# Slonczewski's effective polarisation, derived twice

Two ferromagnetic electrodes are separated by a rectangular barrier of thickness $d$. The angle between their magnetisations is $\theta$. For free-electron, exchange-split bands and a thick barrier, the conductance per area is

$$G(\theta)=G_0\,(1+P\,P'\cos\theta),\qquad P=\frac{k_u-k_d}{k_u+k_d}\;\frac{\kappa^2-k_uk_d}{\kappa^2+k_uk_d}.$$

Here $P$ belongs to the left electrode with the barrier, and $P'$ follows from the same formula with the right electrode's wavevectors. Because $\kappa$ is a property of the barrier, $P$ describes an electrode-barrier pair.

At each stop marked **Predict**, write down your answer before reading on.

## Common ground

Electrons have the same mass $m$ in all three layers. The left electrode fills $x<0$, the barrier $0<x<d$, and the right electrode $x>d$. Primes mark quantities of the right electrode.

Let $u$ denote the majority spin and $d$, as a subscript, the minority spin. At the Fermi energy $E_F$ and zero in-plane wavevector, the electrode wavevectors are $k_u>k_d>0$. The barrier potential $V_0$ lies a height $\phi=V_0-E_F>0$ above the Fermi energy, so

$$\kappa=\frac{\sqrt{2m\phi}}{\hbar}.$$

The unit vectors $\mathbf n$ and $\mathbf n'$ point along the two majority-spin directions. Each magnetisation is opposite to its majority spin, so reversing both vectors leaves the angle unchanged: $\mathbf n\cdot\mathbf n'=\cos\theta$.

The layers are uniform in the plane, so the in-plane wavevector $\mathbf q$ is conserved. At given $q=|\mathbf q|$,

$$k_s(q)=\sqrt{k_s^2-q^2},\qquad \lambda(q)=\sqrt{\kappa^2+q^2}.$$

Both routes take zero temperature and a vanishing bias. The charge magnitude is $e$.

**Predict.** Which values of $q$ dominate when $d$ grows?

Tunnelling probability contains $e^{-2\lambda d}$, and $\lambda$ is smallest at $q=0$. The neighbourhood of $q=0$ therefore dominates. Each route below turns this into an integral.

## Route 1: match spinor waves

### Step 1. Write the wave

First set $q=0$. An electron of spin $s$ arrives from the left. Let $\chi_\sigma$ be the left spin states and $\chi'_{\sigma'}$ the right ones. The wave in the three layers is

$$\psi=\begin{cases}\chi_s e^{ik_sx}+\sum_\sigma r_\sigma\chi_\sigma e^{-ik_\sigma x}, & x<0,\\[2pt] a\,e^{-\kappa x}+b\,e^{\kappa(x-d)}, & 0<x<d,\\[2pt] \sum_{\sigma'}t_{\sigma'}\chi'_{\sigma'}e^{ik'_{\sigma'}(x-d)}, & x>d,\end{cases}$$

where $a$ and $b$ are two-component spinors. The barrier has no exchange splitting, so one $\kappa$ serves both components. Equal masses make $\psi$ and $d\psi/dx$ continuous.

### Step 2. Match at the right interface

Project the two conditions at $x=d$ onto $\chi'_{\sigma'}$. With $a'_{\sigma'}=\chi'^\dagger_{\sigma'}a$ and $b'_{\sigma'}=\chi'^\dagger_{\sigma'}b$,

$$a'_{\sigma'}e^{-\kappa d}+b'_{\sigma'}=t_{\sigma'},\qquad \kappa\,(b'_{\sigma'}-a'_{\sigma'}e^{-\kappa d})=ik'_{\sigma'}t_{\sigma'}.$$

Dividing the second equation by $\kappa$ and subtracting it from the first gives

$$t_{\sigma'}=\frac{2\kappa}{\kappa-ik'_{\sigma'}}\,e^{-\kappa d}\,a'_{\sigma'}.$$

Elimination of $t_{\sigma'}$ instead gives

$$b'_{\sigma'}=\frac{\kappa+ik'_{\sigma'}}{\kappa-ik'_{\sigma'}}\,e^{-\kappa d}\,a'_{\sigma'}.$$

**Predict.** How large is the returning spinor $b$ compared with $a$?

The fraction has modulus one for either spin. Hence $|b|=e^{-\kappa d}|a|$.

### Step 3. Match at the left interface

Projection onto $\chi_\sigma$ at $x=0$ gives

$$\delta_{\sigma s}+r_\sigma=a_\sigma+e^{-\kappa d}b_\sigma,\qquad ik_\sigma(\delta_{\sigma s}-r_\sigma)=-\kappa a_\sigma+\kappa e^{-\kappa d}b_\sigma.$$

Multiply the first equation by $ik_\sigma$ and add the second. The reflected amplitude drops out:

$$2ik_\sigma\delta_{\sigma s}=(ik_\sigma-\kappa)a_\sigma+(ik_\sigma+\kappa)e^{-\kappa d}b_\sigma.$$

After division by $ik_\sigma-\kappa$, the coefficient of $e^{-\kappa d}b_\sigma$ has modulus one. The term with $b$ therefore has norm $e^{-2\kappa d}|a|$, and

$$a=\frac{2k_s}{k_s+i\kappa}\,\chi_s+O(e^{-2\kappa d}).$$

This controls all repeated reflections, including those that mix the two left spin states.

### Step 4. Convert amplitudes into probabilities

**Predict.** Is the transmission probability simply $|t_{\sigma'}|^2$?

It is the ratio of transmitted to incident flux, so a ratio of velocities also appears. With equal masses this ratio is $k'_{\sigma'}/k_s$. To leading order in $e^{-2\kappa d}$,

$$T_{\sigma's}=\frac{k'_{\sigma'}}{k_s}\,|t_{\sigma'}|^2=16\,e^{-2\kappa d}f_sf'_{\sigma'}\,|\chi'^\dagger_{\sigma'}\chi_s|^2,$$

with the interface factor

$$f_s=\frac{\kappa k_s}{\kappa^2+k_s^2}.$$

### Step 5. Sum over spin

For two spin directions at angle $\theta$, the squared overlap is $(1+\cos\theta)/2$ between like labels and $(1-\cos\theta)/2$ between unlike labels. Define

$$S=f_u+f_d,\qquad D=f_u-f_d.$$

The terms without $\cos\theta$ sum to $SS'/2$. Those with it carry a plus sign for like labels and a minus sign for unlike labels, so they sum to $DD'\cos\theta/2$. Thus

$$\sum_{s,\sigma'}T_{\sigma's}=8\,e^{-2\kappa d}SS'\left(1+\frac{D}{S}\frac{D'}{S'}\cos\theta\right).$$

The polarisation is $P=D/S$. Over the common denominator $(\kappa^2+k_u^2)(\kappa^2+k_d^2)$, the two numerators, divided by $\kappa$, are

$$k_u(\kappa^2+k_d^2)-k_d(\kappa^2+k_u^2)=(k_u-k_d)(\kappa^2-k_uk_d),$$

$$k_u(\kappa^2+k_d^2)+k_d(\kappa^2+k_u^2)=(k_u+k_d)(\kappa^2+k_uk_d).$$

Their ratio is the stated $P$.

### Step 6. Integrate over the plane

The Landauer formula for separate spin channels reads

$$G=\frac{e^2}{h}\int\frac{d^2q}{(2\pi)^2}\sum_{s,\sigma'}T_{\sigma's}(q).$$

Choose a fixed $q_0>0$ below all four electrode wavevectors. For $q<q_0$, Steps 1 to 5 hold with $\kappa$ replaced by $\lambda(q)$ and each $k$ by its value at $q$. For $q>q_0$, a wavevector may become imaginary. The reflection factors then have modulus at most one, and the transmission remains bounded by a constant times $e^{-2\lambda d}$. Relative to $e^{-2\kappa d}$, this outer part falls exponentially with $d$.

In the inner part, write

$$2d(\lambda-\kappa)=\frac{2d\,q^2}{\lambda+\kappa}.$$

**Predict.** On what scale of $q$ does this exponent become of order one?

Set $q=v\sqrt{\kappa/d}$. At fixed $v$ the exponent tends to $v^2$ as $d\to\infty$, while the interface factors tend to their values at $q=0$. The integral that remains is

$$\int\frac{d^2q}{(2\pi)^2}e^{-q^2d/\kappa}=\frac{1}{2\pi}\int_0^\infty q\,e^{-q^2d/\kappa}\,dq=\frac{\kappa}{4\pi d}.$$

With $h=2\pi\hbar$, the leading conductance per area is

$$G=G_0(1+PP'\cos\theta),\qquad G_0=\frac{e^2\kappa}{\pi^2\hbar d}\,SS'\,e^{-2\kappa d}.$$

This completes the first derivation.

## Route 2: let two closed electrodes exchange electrons

This route uses standing waves, a density of states and a transition rate. No incident wave or transmission amplitude appears.

### Step 1. Close the left electrode

Put a hard wall at $x=-L$, and extend the barrier from $x=0$ to infinity. At fixed $q$, a state of spin $s$ has the spatial part

$$\varphi_s=\begin{cases}N\sin(kx+\delta), & x<0,\\ B_s e^{-\lambda x}, & x>0,\end{cases}$$

where $k=k_s(q)$. For large $L$, normalisation gives $N^2=2/L$ to leading order, because the tail has finite length.

**Predict.** The two matching conditions fix the tail weight $B_s^2$. Does it grow or shrink as $\lambda$ rises at fixed $k$?

Continuity gives $N\sin\delta=B_s$ and $Nk\cos\delta=-\lambda B_s$. Square both, divide the second by $k^2$ and add:

$$N^2=B_s^2\left(1+\frac{\lambda^2}{k^2}\right),\qquad B_s^2=\frac{2}{L}\,\frac{k^2}{\lambda^2+k^2}.$$

The tail weight shrinks.

### Step 2. Count the states

The wall quantises $k$ with spacing $\pi/L$ to leading order. Since $dE=\hbar^2k\,dk/m$ at fixed $q$, the density of states is

$$\rho_s=\frac{Lm}{\pi\hbar^2k}.$$

**Predict.** Which combination of $B_s^2$ and $\rho_s$ can survive when the box length goes to infinity?

Their product does:

$$w_s=B_s^2\rho_s=\frac{2m}{\pi\hbar^2}\,\frac{k_s(q)}{\lambda^2+k_s(q)^2}.$$

This is the spectral weight of spin $s$ at the interface. Close the right electrode in the same way, with tails $B'_{s'}e^{-\lambda(d-x)}$ and weights $w'_{s'}$.

### Step 3. Find the coupling

Let $\alpha=\chi_s\varphi_s$ be a left state and $\beta=\chi'_{s'}\varphi'_{s'}$ a right state of the same energy $E$. The full Hamiltonian $H$ differs from the left one in the right electrode. First-order perturbation theory therefore uses

$$M=\int_{x>x_0}\beta^\dagger(H-E)\alpha\,dx,$$

where $x_0$ is any point inside the barrier. For $x>x_0$ the right state obeys $(H-E)\beta=0$. Subtract the vanishing integral of $[(H-E)\beta]^\dagger\alpha$. The potential and exchange terms are Hermitian and cancel, and the kinetic terms become a boundary term:

$$M=\frac{\hbar^2}{2m}\left[\beta^\dagger\frac{d\alpha}{dx}-\frac{d\beta^\dagger}{dx}\alpha\right]_{x=x_0}.$$

The contribution from the far wall vanishes as $L\to\infty$, since $\alpha$ decays towards it.

**Predict.** Will the answer depend on the chosen point $x_0$?

In the barrier $d\alpha/dx=-\lambda\alpha$ and $d\beta/dx=+\lambda\beta$. The two terms add, and the product of the tails is $B_sB'_{s'}e^{-\lambda d}$ at every $x_0$. Hence

$$|M|^2=\left(\frac{\hbar^2\lambda}{m}\right)^2B_s^2B'^2_{s'}\,e^{-2\lambda d}\,|\chi'^\dagger_{s'}\chi_s|^2.$$

This is Bardeen's tunnelling matrix element, extended to spinors.

### Step 4. Apply the golden rule

A small voltage $V$ opens an energy window $eV$. In it lie $eV\rho_s$ occupied states of the emitting electrode, and each decays at the rate $(2\pi/\hbar)|M|^2\rho'_{s'}$. Multiplication by $e$ gives the current, and division by $V$ gives the conductance at fixed $\mathbf q$:

$$g(q)=\frac{2\pi e^2}{\hbar}\left(\frac{\hbar^2\lambda}{m}\right)^2e^{-2\lambda d}\sum_{s,s'}w_sw'_{s'}|\chi'^\dagger_{s'}\chi_s|^2.$$

### Step 5. Let matrices carry the angle

Collect each electrode's weights in a $2\times2$ matrix. The projector on majority spin is $(1+\mathbf n\cdot\boldsymbol\sigma)/2$ and that on minority spin is $(1-\mathbf n\cdot\boldsymbol\sigma)/2$, with $\boldsymbol\sigma$ the Pauli matrices. Therefore

$$W=\sum_s w_s\chi_s\chi_s^\dagger=\frac{w_u+w_d}{2}\left(1+p\,\mathbf n\cdot\boldsymbol\sigma\right),\qquad p=\frac{w_u-w_d}{w_u+w_d}.$$

**Predict.** What does the double sum in $g$ become?

It is $\mathrm{Tr}(WW')$. Pauli matrices have zero trace, and $\mathrm{Tr}[(\mathbf n\cdot\boldsymbol\sigma)(\mathbf n'\cdot\boldsymbol\sigma)]=2\,\mathbf n\cdot\mathbf n'$. So

$$\mathrm{Tr}(WW')=\frac{(w_u+w_d)(w'_u+w'_d)}{2}\,(1+pp'\cos\theta).$$

The cosine comes from the scalar product of two spin-polarised spectral matrices.

### Step 6. Use the decay constant as the variable

The conductance per area is $G=\int g\,d^2q/(2\pi)^2$. Since $\lambda^2=\kappa^2+q^2$, we have $q\,dq=\lambda\,d\lambda$. Write $g=e^{-2\lambda d}F(\lambda)$ and set $\lambda=\kappa+y/(2d)$:

$$G=\frac{1}{2\pi}\int_\kappa\lambda F(\lambda)e^{-2\lambda d}\,d\lambda=\frac{e^{-2\kappa d}}{4\pi d}\int_0 e^{-y}\left(\kappa+\frac{y}{2d}\right)F\!\left(\kappa+\frac{y}{2d}\right)dy.$$

As $d\to\infty$, the last integral tends to $\kappa F(\kappa)$. Thus $p$ is needed at $q=0$, where $\lambda=\kappa$:

$$p=\frac{\dfrac{k_u}{\kappa^2+k_u^2}-\dfrac{k_d}{\kappa^2+k_d^2}}{\dfrac{k_u}{\kappa^2+k_u^2}+\dfrac{k_d}{\kappa^2+k_d^2}}.$$

Multiply numerator and denominator by $(\kappa^2+k_u^2)(\kappa^2+k_d^2)$. The numerator becomes $\kappa^2(k_u-k_d)-k_uk_d(k_u-k_d)$, and the denominator becomes $\kappa^2(k_u+k_d)+k_uk_d(k_u+k_d)$. Hence $p=P$.

The prefactor follows from the same limit:

$$G_0=\frac{\hbar^3e^2\kappa^3}{4m^2d}\,(w_u+w_d)(w'_u+w'_d)\,e^{-2\kappa d}.$$

Insertion of $w_s=2mf_s/(\pi\hbar^2\kappa)$ reproduces the $G_0$ of Route 1. The two methods agree in magnitude as well as in angular dependence.

## What each route assumes

Both routes use parabolic bands with one mass, sharp interfaces, a rectangular barrier, conserved in-plane wavevector and no spin flip inside the barrier. Both require $k_d>0$ at $q=0$ and take $d\to\infty$ at fixed $\kappa$, at zero temperature and vanishing bias.

| Question | Route 1 | Route 2 |
|---|---|---|
| What are the electrodes? | Leads fed by reservoirs that absorb outgoing waves | Long closed boxes with dense levels |
| What gives the current? | Landauer formula | Golden rule for a weak coupling |
| What happens to repeated reflections? | They are retained, then bounded by $e^{-2\kappa d}$ | They are omitted by first-order perturbation theory |
| What carries the polarisation? | Flux transmission through an interface | Spectral weight at an interface |

**Predict.** Which route can justify the weak-coupling premise of the other?

Route 1 can. Its matching equations contain every reflection and show that the correction to the forward spinor $a$ has relative norm $e^{-2\kappa d}$.

## Read the sign

Write the interface factor as

$$f(k)=\frac{1}{k/\kappa+\kappa/k}.$$

It is largest at $k=\kappa$ and takes equal values at $k$ and $\kappa^2/k$.

**Predict.** For which barrier do the two spins tunnel equally well, although $k_u\neq k_d$?

Equality requires $k_u=\kappa^2/k_d$, or $\kappa^2=k_uk_d$. The corresponding barrier height is

$$\phi_c=\frac{\hbar^2k_uk_d}{2m}.$$

The derivative of the barrier-dependent factor with respect to $\kappa^2$ is $2k_uk_d/(\kappa^2+k_uk_d)^2>0$. Thus $P$ rises through zero at $\phi_c$: it is negative for lower barriers and positive for higher ones. As $\kappa\to\infty$ it tends to $(k_u-k_d)/(k_u+k_d)$, the polarisation of the free-electron bulk density of states, which is proportional to $k_s$.

## Fe-like bands with a high AlOx barrier: a model

Take assumed wavevectors $k_u=$ 1.1 Å⁻¹ and $k_d=$ 0.4 Å⁻¹ for Fe-like model bands. Set $m$ to the free-electron mass. The model AlOx barrier has an assumed height of 4 eV, and a low barrier of assumed height 1 eV serves for comparison. All results below belong to this model in the thick-barrier limit.

The sign change lies at $\phi_c=$ 1.68 eV, between the two assumed heights. The high-barrier limit of $P$ is 0.467.

Define the tunnel magnetoresistance as

$$\mathrm{TMR}=\frac{G(0)-G(\pi)}{G(\pi)}=\frac{2PP'}{1-PP'}.$$

**Predict.** With identical electrodes, will the low barrier give a negative TMR?

| Barrier height (eV) | $\kappa$ (Å⁻¹) | $P$ | TMR, identical electrodes (%) |
|---|---|---|---|
| 1 | 0.512 | −0.118 | 2.82 |
| 4 | 1.02 | 0.191 | 7.57 |

The low barrier reverses $P$, but identical electrodes have $PP'=P^2$. Their TMR is positive on both sides of $\phi_c$ and vanishes at $\phi_c$.

**Predict.** How can one barrier produce a negative TMR?

The value of $\kappa^2$ must lie between $k_uk_d$ and $k'_uk'_d$. Keep the high barrier and the Fe-like left electrode, and give the right electrode the assumed wavevectors $k'_u=$ 1.6 Å⁻¹ and $k'_d=$ 0.9 Å⁻¹. Then $P'=$ −0.0439, while $P$ remains 0.191. The TMR is −1.66 %, so the antiparallel state conducts better. Each electrode's majority spin has the larger wavevector, yet in the right electrode its minority spin has the larger interface factor.

For which barrier heights do these two electrodes give a negative TMR? The plot shows $P$ and $P'$ against $\phi$ in the thick-barrier limit, with the wavevectors fixed at $k_u=$ 1.1 Å⁻¹ and $k_d=$ 0.4 Å⁻¹ on the left, and $k'_u=$ 1.6 Å⁻¹ and $k'_d=$ 0.9 Å⁻¹ on the right. Only between the two zeros, at 1.68 eV and 5.49 eV, do the polarisations have opposite signs, and there the TMR is negative.

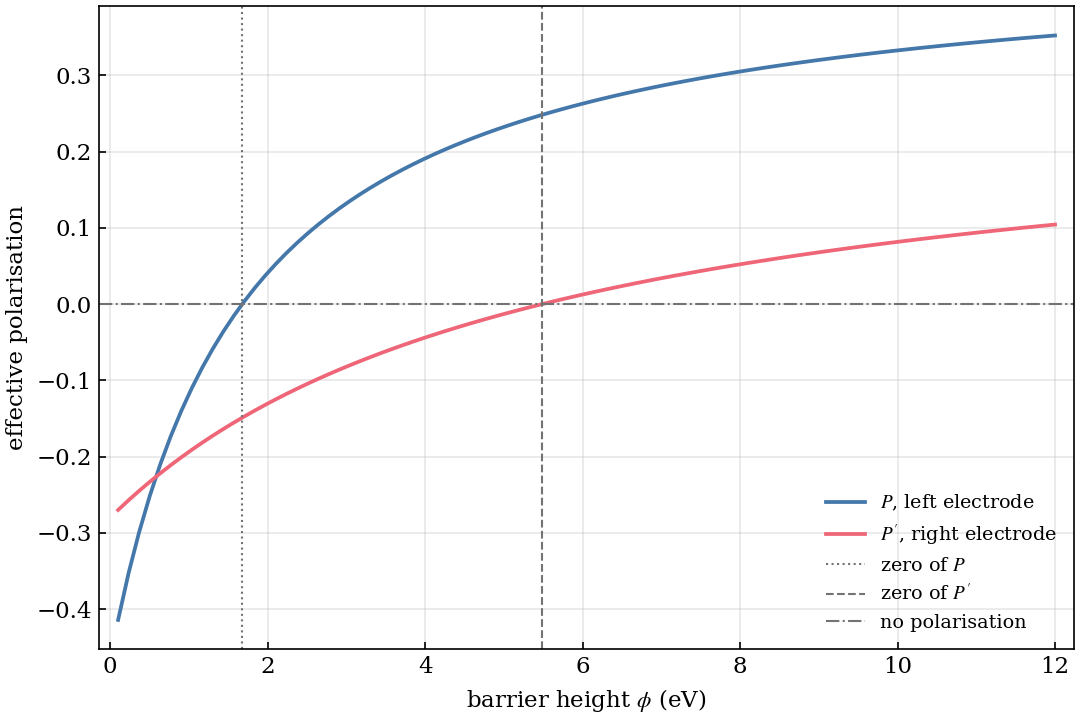

